Dear colleague,

A Zn atom on a Cu site shifts the electron levels of the whole crystal, and one function of energy, the defect phase shift δ(E), keeps account of all these shifts. Below I state the result, derive it twice by different methods, and evaluate it for Zn in Cu in a one-band model.

CONVENTIONS AND RESULT

The electrons are independent and the orbitals orthonormal. H0 is the Hamiltonian of perfect Cu with one orbital per site, and H = H0 + V is that of the crystal with Zn. V is Hermitian and acts on a finite number m of orbitals near the Zn atom. All densities of states are for one spin direction. The Green functions are

G0(z) = (z − H0)⁻¹, G(z) = (z − H)⁻¹, z = E + iη, η > 0.

I start with a finite crystal, let it grow at fixed η, and then let η go to zero; E + i0 denotes this limit. I take energies E at which the elements of G0 between the m defect orbitals have differentiable limits and at which the determinant

D(z) = det[1 − G0(z)V]

does not vanish. Gap levels, where it does vanish, are treated separately. The columns of G0V outside the defect orbitals are zero, so D is an m × m determinant however large the crystal is.

Δn(E) is the change in the density of states of the whole crystal, and ΔN(E) is its integral from −∞ to E. The result is

(1) Δn(E) = −(1/π) Im Tr[G(E + i0) − G0(E + i0)] = (1/π) dδ/dE,

(2) δ(E) = −Im ln det[1 − G0(E + i0)V].

The logarithm is the one that is continuous for η > 0 and vanishes as |z| → ∞.

"One channel" means that V acts on a single orbital |0⟩, with strength V. Let n0(E) be the host density of states on that orbital, and R0(E) the real part of g0 = ⟨0|G0(E + i0)|0⟩. Then

(3) tan δ = −πV n0 / (1 − V R0).

(4) At each nondegenerate level that V creates in a gap of the host, δ rises by π.

With these signs an attractive V gives a positive δ in the band.

FIRST DERIVATION: FACTORISE THE DETERMINANT AND DIFFERENTIATE IN ENERGY

Step A1. Let e_j be the levels of H0 and E_j those of H in the finite crystal. A level at ε contributes to −(1/π) Im Tr G the term

−(1/π) Im [1/(E + iη − ε)] = (1/π) η / [(E − ε)² + η²].

This is a peak of unit area at ε. The sum over levels is therefore the density of states broadened by η, and the difference between the two crystals is the first equality in (1).

Step A2. Since z − H = (z − H0)[1 − G0(z)V], taking determinants gives

D(z) = det(z − H) / det(z − H0) = Π_j (z − E_j) / Π_j (z − e_j).

All levels are real, so D has neither zeros nor poles for η > 0, and its logarithm is well defined there. Differentiation gives

d ln D/dz = Σ_j 1/(z − E_j) − Σ_j 1/(z − e_j) = Tr[G(z) − G0(z)].

Step A3. As the crystal grows, the m × m block of G0(z) converges for η > 0, and with it the analytic function D(z) and its derivative. Along a line of fixed η, d/dz is the same as d/dE. Taking −(1/π) times the imaginary part and then η → 0 gives

Δn(E) = −(1/π) d/dE Im ln D(E + i0) = (1/π) dδ/dE.

This proves (1) and (2).

Step A4. For one channel, D = 1 − V g0. The host function is

g0(E + i0) = ∫ n0(ε) dε / (E + i0 − ε) = R0(E) − iπ n0(E),

so that

D = 1 − V R0 + iπV n0.

Its phase is −δ, which gives (3). The tangent fixes δ up to a multiple of π. The multiple follows from the sign of Im D, which is that of V wherever n0 > 0. For V < 0 the phase of D stays between −π and 0, so δ lies between 0 and π. For V > 0, δ lies between −π and 0.

Step A5. In a gap of the host, a new level E_b satisfies (E_b − H0)ψ = Vψ, or ψ = G0(E_b)Vψ, which requires D(E_b) = 0. For one channel the slope there is

D′(E_b) = V ∫ n0(ε) dε / (E_b − ε)²,

which is not zero. Close to the level D ≈ D′(E_b)(E − E_b + iη). The real prefactor has a fixed phase, while the phase of E − E_b + iη falls from π to 0 as E passes E_b. Hence δ rises by π for either sign of V, and (1/π) dδ/dE contains a peak of unit area. This is (4). For m orbitals, an r-fold level supplies r factors z − E_b in the product of step A2, and δ rises by rπ.

SECOND DERIVATION: SWITCH ON THE ZN ATOM AND COUNT LEVELS CROSSING E

Step B1. Put H_λ = H0 + λV and raise λ from 0 to 1. At fixed E, the number of levels below E changes when a level crosses E. By the Hellmann–Feynman theorem a level with normalised state |j⟩ moves at the rate

dE_j/dλ = ⟨j|V|j⟩,

with the states within a degenerate level chosen to vary smoothly with λ.

Step B2. Count the levels with a smoothed step,

N(E, λ) = Σ_j {1/2 + (1/π) arctan[(E − E_j)/η]}.

The derivative of this step with respect to E is (1/π) η/[(E − E_j)² + η²], which equals −(1/π) Im [1/(E + iη − E_j)]. Two statements follow. Differentiating N with respect to E, and subtracting the host value, gives the first equality in (1). Differentiating with respect to λ gives

dN/dλ = (1/π) Im Σ_j ⟨j|V|j⟩ / (E + iη − E_j) = (1/π) Im Tr[V G_λ(E + iη)],

where G_λ = (z − H_λ)⁻¹.

Step B3. From (1 − λG0V) G_λ = G0 and the cyclic property of the trace,

Tr[V G_λ] = Tr[(1 − λG0V)⁻¹ G0V] = Σ_k μ_k / (1 − λμ_k),

where μ_k are the eigenvalues of G0(z)V. At most m of them differ from zero. No denominator vanishes for η > 0, because H_λ has real levels.

Step B4. The integral over λ from 0 to 1 turns each term into −ln(1 − μ_k), with the logarithm followed continuously from zero. The sum is −ln D, so

ΔN(E) = −(1/π) Im ln det[1 − G0(E + i0)V] = δ(E)/π.

As |z| → ∞ all μ_k vanish, so this logarithm is the one chosen in (2). Differentiation with respect to E gives the second equality in (1). The phase shift divided by π is thus the number of levels per spin that Zn has brought below E.

Step B5. For one channel, step B2 becomes dN/dλ = −V n_λ(E), where n_λ is the density of states on the Zn orbital at strength λ. Here g_λ = g0/(1 − λV g0), whose imaginary part gives n_λ = n0/|1 − λV g0|². Therefore

δ = −πV n0 ∫₀¹ dλ / [(1 − λV R0)² + (πλV n0)²].

With s = 1/λ the integral becomes

∫₁^∞ ds / [(s − V R0)² + (πV n0)²].

For V < 0 this yields

(5) δ = π/2 − arctan[(1 − V R0) / (π|V| n0)].

For V > 0 the same integral gives δ = −π/2 + arctan[(1 − V R0)/(πV n0)]. The tangent of either expression is (3).

Step B6. In a gap the host has no levels, so each new nondegenerate level raises ΔN by 1, and δ = πΔN rises by π. The switching shows how this comes about for one channel. A level crosses a gap energy E when λV g0(E) = 1. In the gap g0 falls with E, because its slope is −∫ n0(ε) dε/(E − ε)². For V < 0 the crossing occurs before λ = 1 if E lies above E_b, and the level moves downwards, so ΔN is 1 above E_b and 0 below. For V > 0 the crossing occurs if E lies below E_b, and the level moves upwards, so ΔN is −1 below E_b and 0 above. Both cases give (4).

ZN IN CU IN A ONE-BAND MODEL

Starting from the orbital at the Zn site, repeated orthogonalisation (the Lanczos construction) turns the part of the host that this orbital can reach into a chain with the Zn orbital at its end. I assume that the chain has site energies 0 and equal couplings B/2, with an assumed half-width B = 4 eV. The Zn orbital is lowered by an assumed U = 3 eV, so V = −U. The numbers below belong to this model.

Removing the end orbital leaves the same infinite chain, so

g0 = 1/(z − B²g0/4).

The solution with Im g0 ≤ 0 inside the band, |E| < B, has

R0 = 2E/B², n0 = 2√(B² − E²)/(πB²).

Equation (3) becomes

tan δ = 2U√(B² − E²) / (B² + 2UE),

with δ between 0 and π, and differentiation gives

Δn = −2U(E + 2U) / [π√(B² − E²)(B² + 4UE + 4U²)].

Outside the band, a level requires g0 = −1/U. Below the band g0 runs from 0 at E → −∞ to −2/B at the band bottom, so a level splits off if U > B/2, as it does here. Inserting g0 = −1/U into the equation for g0 gives

E_b = −U − B²/(4U) = −4.33 eV,

which lies 0.333 eV below the band bottom. At E_b the phase shift rises from 0 to π; across the band it returns to 0. Some values in the band, per spin:

E (eV) | δ/π | Δn (1/eV)
−2 | 0.439 | −0.0788
0 | 0.313 | −0.0551
2 | 0.203 | −0.0580

Since U > B/2, Δn is negative throughout the band. Its integral over the band is [δ(B) − δ(−B)]/π = −1. The split-off level restores the one state per spin that the band has lost.

The loss of one state from the band is the fall of δ/π from 1 at the band bottom to 0 at the band top, plotted here against E inside the band for B = 4 eV and U = 3 eV. For comparison, the curve for U = 1 eV, which is below B/2, starts at 0, passes through a maximum and returns to 0, so that the band as a whole loses no state.

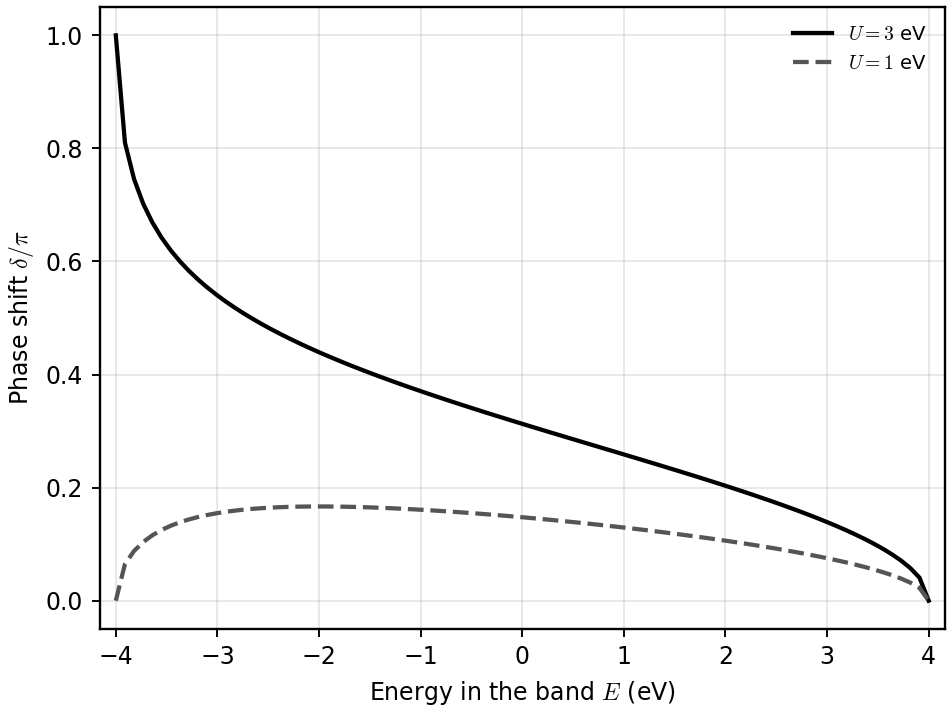

A finite chain of M orbitals shows why δ is called a phase shift. Put Zn on orbital 1, write E = B cos θ, and let the amplitudes be ψ_l = sin[(M + 1 − l)θ], which vanish just beyond the far end. The equation at the Zn orbital then reads

sin[(M + 1)θ] + (2U/B) sin(Mθ) = 0.

The left side is the imaginary part of exp[i(M + 1)θ] times 1 + (2U/B)exp(−iθ). The second factor is D, with phase −δ, so the band levels obey

(M + 1)θ = kπ + δ, k an integer.

Without Zn the same condition holds with δ = 0. To leading order in 1/(M + 1), each band level moves down by δ/π of the local level spacing.

Now fill the band with one electron per Cu site, an assumption that puts the Fermi energy at E = 0 by symmetry. Counting both spins, Zn brings

2δ(0)/π = (2/π) arctan(2U/B) = 0.626

electrons below the Fermi energy. The Zn nucleus carries one more positive charge than the Cu nucleus. If the band must screen that charge completely, the Friedel condition is 2δ(E_F)/π = 1, or δ(E_F) = π/2. By (3), a one-orbital potential meets it when V R0(E_F) = 1. In this half-filled symmetric band R0(0) = 0, so no finite U meets it. A one-orbital model with full screening therefore needs a host with R0(E_F) < 0, and its potential is then fixed at V = 1/R0(E_F).

WHAT EACH ROUTE ASSUMES

Both routes assume independent electrons, a Hermitian V on finitely many orbitals, the same orthonormal orbital set with and without Zn, and the order of limits stated at the start. Both take V to be independent of energy. Formula (3) also needs V to act on a single orbital.

The first route compares two crystals, one with Zn and one without. It uses the factorisation of z − H and the analyticity of D for η > 0, and it obtains Δn before ΔN. It needs no Hamiltonian between the two end points.

The second route needs the whole family H0 + λV, with V held fixed while λ grows, and levels that move smoothly with λ. It obtains ΔN first, from values at a single energy E. Differentiability in E enters at the last step, when ΔN is turned into Δn.